RESIDUAL THREADING DENSITY FROM A BURGERS-VECTOR IMBALANCE
Solution key

QUESTION

A relaxed Ge layer grows on exactly oriented Si(001). Its threading dislocations belong to two families with opposite Burgers vectors, and the two families can only annihilate each other. At a reference thickness h₀ the family densities are ρ₊₀ and ρ₋₀, with ρ₊₀ > ρ₋₀ > 0.

(a) Derive the rate equations and the annihilation coefficient K. [4 marks]
(b) Identify the conserved quantity. [2 marks]
(c) Find both family densities as functions of thickness. [5 marks]
(d) Find the total density and its limit for large thickness. [3 marks]
(e) Compare the result with the balanced case. [5 marks]
(f) Find the thickness at which the total density has come within a chosen fraction of its limit. [2 marks]
(g) Evaluate the results for an imbalance of 1 percent. [4 marks]

CONVENTIONS AND PREMISES

The thickness h is measured along [001], and x = h − h₀ ≥ 0 is the thickness grown beyond the reference. Densities are numbers of dislocation lines that cross the growth surface, per unit area of the (001) plane.

The line sense of every threading dislocation points from the substrate to the free surface. With this convention the plus family has Burgers vector b and the minus family has −b. The total density is ρ = ρ₊ + ρ₋, and its value at x = 0 is ρ₀.

The premises are these.

P1. For x ≥ 0 no threading line is created, and none leaves through the side of the layer.

P2. A plus line and a minus line annihilate when their surface points come within a capture radius r of each other. No other reaction takes place.

P3. As the layer thickens, the surface points move laterally. The relative lateral displacement of a plus point and a minus point, per unit of added thickness, has the mean magnitude w. Both r and w are independent of x.

P4. At every thickness the density of plus points just outside the capture circle of a minus point equals the area average ρ₊, whatever the direction of approach. The densities are uniform over the layer and are treated as continuous functions of x.

(a) RATE EQUATIONS

Take one minus point as the origin of a frame that moves with it. In this frame a plus point is displaced by a vector of magnitude w dx while the layer thickens by dx.

Consider an element r dφ of the capture circle, where φ is the angle between the inward normal and the relative displacement. Plus points enter through this element if cos φ > 0. Their number is the density times the area swept through the element:

ρ₊ · (w cos φ dx) · (r dφ).

Integration over the half circle that faces the incoming points gives the mean number of captures by one minus line:

ρ₊ w r dx ∫ cos φ dφ = 2 r w ρ₊ dx, with φ from −π/2 to π/2.

The result is linear in the magnitude of the relative displacement and does not depend on its direction. Averaging over pairs therefore puts the mean magnitude w in this place.

There are ρ₋ minus lines per unit area, so the number of annihilated pairs per unit area and unit thickness is Kρ₊ρ₋, with

K = 2 r w.   (1)

Since w is a ratio of two lengths, K is a length. Each event removes one line from each family. Hence

dρ₊/dx = −K ρ₊ρ₋,   (2)
dρ₋/dx = −K ρ₊ρ₋.   (3)

(b) CONSERVED QUANTITY

Subtracting (3) from (2) gives d(ρ₊ − ρ₋)/dx = 0. The difference

Δ = ρ₊ − ρ₋ = ρ₊₀ − ρ₋₀ > 0   (4)

is therefore the same at every thickness.

Its meaning follows from the sign convention. The sum of the Burgers vectors of all lines crossing a unit area of the surface is

ρ₊ b + ρ₋ (−b) = Δ b.

Annihilation removes b and −b together, which leaves this sum unchanged. The imbalance Δ is thus the net Burgers content per unit area, divided by the Burgers vector of one plus line.

(c) FAMILY DENSITIES

Equation (3) can be integrated formally as

ρ₋(x) = ρ₋₀ exp(−K ∫ ρ₊ dx′), with x′ from 0 to x.

The exponential is positive, so ρ₋ > 0 at every finite x. Division by ρ₋ is then allowed, and by (4) ρ₊ = ρ₋ + Δ is positive as well.

Define the ratio q = ρ₊/ρ₋. Its logarithmic derivative follows from (2) and (3):

d(ln q)/dx = (1/ρ₊) dρ₊/dx − (1/ρ₋) dρ₋/dx
= −Kρ₋ + Kρ₊
= KΔ.

The right-hand side is constant by (4). Integration from 0 to x gives

q(x) = (ρ₊₀/ρ₋₀) exp(KΔx).   (5)

The definitions of q and Δ also give Δ = ρ₊ − ρ₋ = (q − 1)ρ₋. Since q > 1, this can be solved for ρ₋:

ρ₋(x) = Δ / [(ρ₊₀/ρ₋₀) exp(KΔx) − 1].   (6)

The plus density is ρ₊ = qρ₋, or

ρ₊(x) = Δ / [1 − (ρ₋₀/ρ₊₀) exp(−KΔx)].   (7)

Check of the initial value: at x = 0 the bracket in (6) is (ρ₊₀ − ρ₋₀)/ρ₋₀ = Δ/ρ₋₀, so ρ₋(0) = ρ₋₀.

Check of the differential equation: from ρ₋ = Δ/(q − 1) and dq/dx = KΔq,

dρ₋/dx = −Δ · KΔq/(q − 1)² = −K · [Δq/(q − 1)] · [Δ/(q − 1)] = −Kρ₊ρ₋,

as (3) requires.

The exponent contains the thickness grown since the reference, x = h − h₀. The initial densities in (6) and (7) belong to h₀.

(d) TOTAL DENSITY AND ITS LIMIT

Adding the families gives ρ = (q + 1)ρ₋ = Δ(q + 1)/(q − 1). Multiplying numerator and denominator by q^(−1/2) turns the quotient into a hyperbolic cotangent:

ρ(x) = Δ coth{½[KΔx + ln(ρ₊₀/ρ₋₀)]}.   (8)

For x → ∞ the argument grows without bound and coth tends to 1. Therefore

ρ → Δ, ρ₊ → Δ, ρ₋ → 0.   (9)

The residual lines all belong to the majority family. Annihilation ends for lack of partners, and the net Burgers content Δb found in (b) remains.

The approach to the limit follows from ρ − Δ = 2ρ₋ and (6). For large x,

ρ − Δ ≃ 2Δ (ρ₋₀/ρ₊₀) exp(−x/L), with L = 1/(KΔ).   (10)

The coefficient K enters the decay length L but not the limit Δ. A larger capture radius shortens the thickness needed for saturation and leaves the residual density unchanged.

(e) COMPARISON WITH THE BALANCED CASE

Let ε = Δ/ρ₀ be the fractional imbalance, with 0 < ε < 1. Then

ρ₊₀ = ½(1 + ε)ρ₀, ρ₋₀ = ½(1 − ε)ρ₀.

The logarithm in (8) becomes ln[(1 + ε)/(1 − ε)] = 2 artanh ε. With T = tanh(½εKρ₀x), the addition theorem of the hyperbolic cotangent gives

ρ(x) = ρ₀ ε(1 + εT)/(ε + T).   (11)

Balanced limit. For ε → 0 at fixed x and ρ₀, T/ε tends to ½Kρ₀x and εT tends to 0. Equation (11) then becomes

ρ_b(x) = ρ₀/(1 + ½Kρ₀x).   (12)

For large x the product xρ_b tends to 2/K. Because x/h tends to 1, the balanced density falls as 2/(Kh).

Lower bounds. Adding (2) and (3), and using ρ² − Δ² = (ρ₊ + ρ₋)² − (ρ₊ − ρ₋)² = 4ρ₊ρ₋, gives

dρ/dx = −½K(ρ² − Δ²).   (13)

Division by −ρ² yields

d(1/ρ)/dx = ½K(1 − Δ²/ρ²) < ½K.

Integration from 0 to x > 0 gives 1/ρ < 1/ρ₀ + ½Kx = 1/ρ_b, hence ρ > ρ_b. In addition, ρ − Δ = 2ρ₋ > 0, hence ρ > Δ.

Upper bound. Let y = artanh ε + ½KΔx, so that ρ = Δ coth y by (8). Then

ρ − Δ = Δ(coth y − 1) = 2Δ/[exp(2y) − 1].

The power series of the exponential function gives exp(2y) − 1 > 2y for y > 0, and so ρ − Δ < Δ/y. The series artanh ε = ε + ε³/3 + … gives artanh ε > ε, so y > ε + ½KΔx = ε(1 + ½Kρ₀x). With Δ = ερ₀ it follows that

Δ/y < ρ₀/(1 + ½Kρ₀x) = ρ_b.

Together, for every x > 0,

max(Δ, ρ_b) < ρ < Δ + ρ_b.   (14)

This inequality separates two regimes. While ρ_b is much larger than Δ, the total density follows the balanced law, with a relative excess below Δ/ρ_b. Once ρ_b is much smaller than Δ, the total density stays near Δ, with a relative excess below ρ_b/Δ. The fall as 1/h thus ends in a plateau.

The two bounding curves cross where ρ_b = Δ. Setting (12) equal to ερ₀ gives 1 + ½Kρ₀x = 1/ε, and therefore

x_c = 2(1 − ε)/(KΔ).   (15)

By (14) the total density at x_c lies between Δ and 2Δ.

(f) THICKNESS FOR A CHOSEN APPROACH TO THE LIMIT

Let the target be ρ = (1 + δ)Δ, with δ > 0 and (1 + δ)Δ < ρ₀. From ρ/Δ = (q + 1)/(q − 1) the required ratio of the families is

q = (2 + δ)/δ.

Inserting this in (5) and solving for x gives

x_δ = [1/(KΔ)] ln[(2 + δ)ρ₋₀/(δρ₊₀)].   (16)

The condition (1 + δ)Δ < ρ₀ ensures x_δ > 0, because (13) with ρ > Δ makes ρ a decreasing function of x.

(g) NUMERICAL ILLUSTRATION

The system is a model of a Ge layer on exactly oriented Si(001). The imbalance is given as ε = 1 percent of the total density at h₀. The remaining parameters of the model are assumed:

total density at h₀: ρ₀ = 10¹¹ cm⁻²
capture radius: r = 10 nm
mean relative lateral displacement per unit thickness: w = 2

The results below are those of the model with these parameters.

Initial densities and imbalance:

ρ₊₀ = ½(1 + ε)ρ₀ = 5.05 × 10¹⁰ cm⁻²
ρ₋₀ = ½(1 − ε)ρ₀ = 4.95 × 10¹⁰ cm⁻²
Δ = ερ₀ = 1.00 × 10⁹ cm⁻²

Annihilation coefficient and decay length, from (1) and (10):

K = 2rw = 40 nm
L = 1/(KΔ) = 2.50 µm

Equation (6) gives ρ₋, the sum Δ + 2ρ₋ gives ρ, and (12) gives the density ρ_b of a balanced layer with the same ρ₀ and K. All densities are in cm⁻².

x = 0.5 µm: ρ₋ = 4.06 × 10⁹; ρ = 9.13 × 10⁹; ρ_b = 9.09 × 10⁹
x = 2.0 µm: ρ₋ = 7.87 × 10⁸; ρ = 2.57 × 10⁹; ρ_b = 2.44 × 10⁹
x = 5.0 µm: ρ₋ = 1.53 × 10⁸; ρ = 1.31 × 10⁹; ρ_b = 9.90 × 10⁸
x = 10.0 µm: ρ₋ = 1.83 × 10⁷; ρ = 1.04 × 10⁹; ρ_b = 4.98 × 10⁸

At the first thickness the imbalance raises the total density by 0.40 percent above the balanced value. At the last thickness the total density is 2.08 times the balanced value.

The crossing of the two bounding curves, from (15), lies at

x_c = 4.95 µm.

There ρ = 1.31 Δ, which lies between Δ and 2Δ as (14) requires.

The total density first follows the balanced law, bends away from it around x_c and levels off at Δ, while the balanced density keeps falling. Both densities are plotted against x on logarithmic axes, with ρ₀ = 10¹¹ cm⁻² and K = 40 nm for both curves and ε = 1 percent for the imbalanced layer.

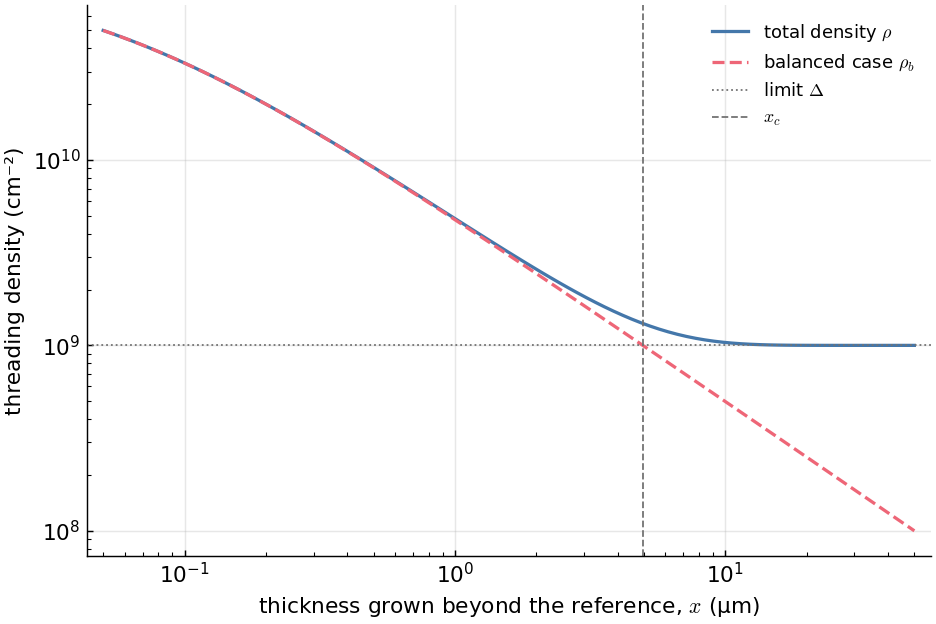

For a total density within δ = 10 percent of the limit, (16) gives

x_δ = 7.56 µm.

The balanced layer reaches the same density (1 + δ)Δ at the smaller thickness obtained from (12),

x = (2/K)[1/((1 + δ)Δ) − 1/ρ₀] = 4.50 µm.

Further growth of the imbalanced layer lowers its total density towards

ρ(x → ∞) = Δ = 1.00 × 10⁹ cm⁻².

In this model an initial imbalance of 1 percent therefore leaves 1 percent of the initial threading density, all of it in the majority family.